Slab or pencil FFT for 64 water molecules?

I am parallelising a plane-wave code. At what process count do pencils beat slabs for the wavefunction FFT, and does pruning to the cutoff sphere change that?

Answer

Take N = n³ points and p = q² processes, with p treated as continuous. Assume that a length-n FFT costs 5n log₂n operations of time γ each, and a message of m complex numbers costs α + βm. Assume even loads, no contention and no overlap of communication with arithmetic. A transpose among g processes holding m numbers each takes g − 1 pairwise exchanges, hence a time (g − 1)(α + βm/g).

Pruning

Let the coefficients fill a sphere of diameter sn. Counting by area, we transform a fraction f = πs²/4 of the z lines, then a fraction s of the y lines, then all x lines. The work is multiplied by w = (1 + s + f)/3. For no pruning, set f = s = 1.

Slabs transpose fN numbers once among all processes and need p ≤ n. Pencils transpose fN and then sN numbers in groups of q and need p ≤ fn².

Dimensional analysis

Three times give two ratios, P² = βN/α and κ = 5γw log₂N/β:

T_slab/α = P²[κ + f(1 − 1/p)]/p + p − 1,

T_pencil/α = P²[κ + (f + s)(1 − 1/q)]/p + 2(q − 1).

Crossover

Subtraction removes κ:

(T_slab − T_pencil)/α = (q − 1)[q − 1 − P²(sq − f)/q⁴].

For p > 1, pencils therefore win when

H(q) = q⁴(q − 1)/(sq − f) > P².

Since f ≤ s, H increases with q, so there is at most one crossover p*. Unpruned, H = p² and p* = P = √(βN/α), which lies below the slab limit if n < α/β. With pruning, expanding H = P² about q = 1 and in 1/q gives

P ≪ 1: p* ≈ 1 + 2(s − f)P²,

p₁ = P√s ≫ 1: p* ≈ p₁ + (1 − f/s)√p₁/2.

At large P, pruning thus lowers the crossover by the leading factor √s.

Fastest process count

Define

p₀ = P√(κ + f), c₁ = f/(κ + f),

q₀ = ∛[P²(κ + f + s)], c₂ = (f + s)/(κ + f + s).

The times are stationary at p² = p₀²(1 − 2c₁/p) and q³ = q₀³[1 − 3c₂/(2q)]. For large p₀ and q₀, one iteration gives the local minima, which are the fastest counts provided they respect the limits on p and their T/α is below the one-process value P²κ:

slabs: p ≈ p₀ − c₁, T/α ≈ 2p₀ − 1 − c₁,

pencils: q ≈ q₀ − c₂/2, T/α ≈ 3q₀ − 2 − c₂.

Far below these counts, with p ≫ 1, T falls as 1/p. Far above, latency gives T ≈ αp or 2α√p.

For κ ≪ f the network sets p₀ ≈ P√f [1 + κ/(2f)]; for κ ≫ f arithmetic takes over, p₀ ≈ P√κ [1 + f/(2κ)]. For pencils this change occurs near κ = f + s.

Numbers

Assume a model cubic cell of side L = 12.4 Å, a cutoff E = 950 eV, and α = 2000 ns, β = 2 ns, γ = 0.1 ns. The sphere's diameter is sn = L√(2mₑE)/(πħ) = 62.3. Choose n = 128 > 2sn, so that orbital products do not alias. Then s = 0.487, f = 0.186, w = 0.558, P = 45.8 and κ = 2.93.

In this model, pruning moves the crossover from 45.8 to 33.9 processes (expansion: 33.7). Slabs are fastest at p ≈ 81, taking 0.321 ms per transform, and pencils at p ≈ 381, taking 0.113 ms.

Slabs are compared with pencils through the ratio T_slab/T_pencil, plotted with and without pruning up to the slab limit p = n = 128, for the same α, β and γ. Below the crossover, at p* = 33.9 pruned and 45.8 unpruned, slabs are only slightly faster. Above it the ratio rises steeply, and at the slab limit pruned slabs take 2.3 times as long as pruned pencils.

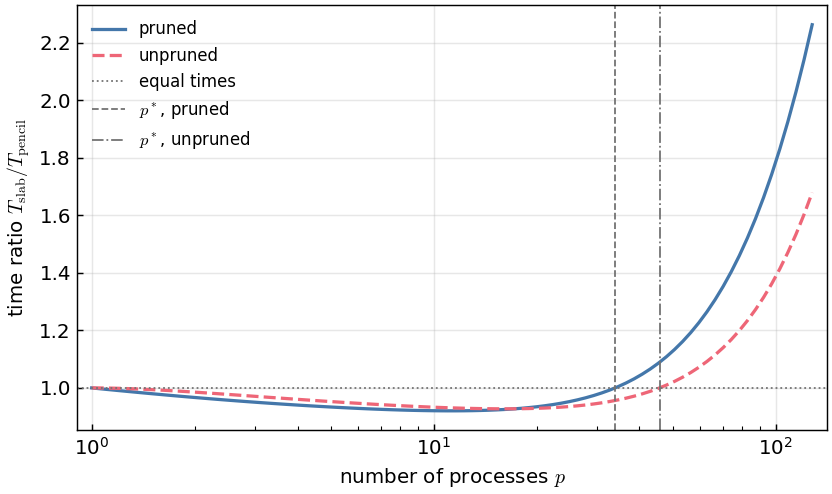

Batching b orbitals per message replaces P² by bP². Slabs then win throughout 1 < p ≤ n once bP² > H(√n), here for b ≥ 16.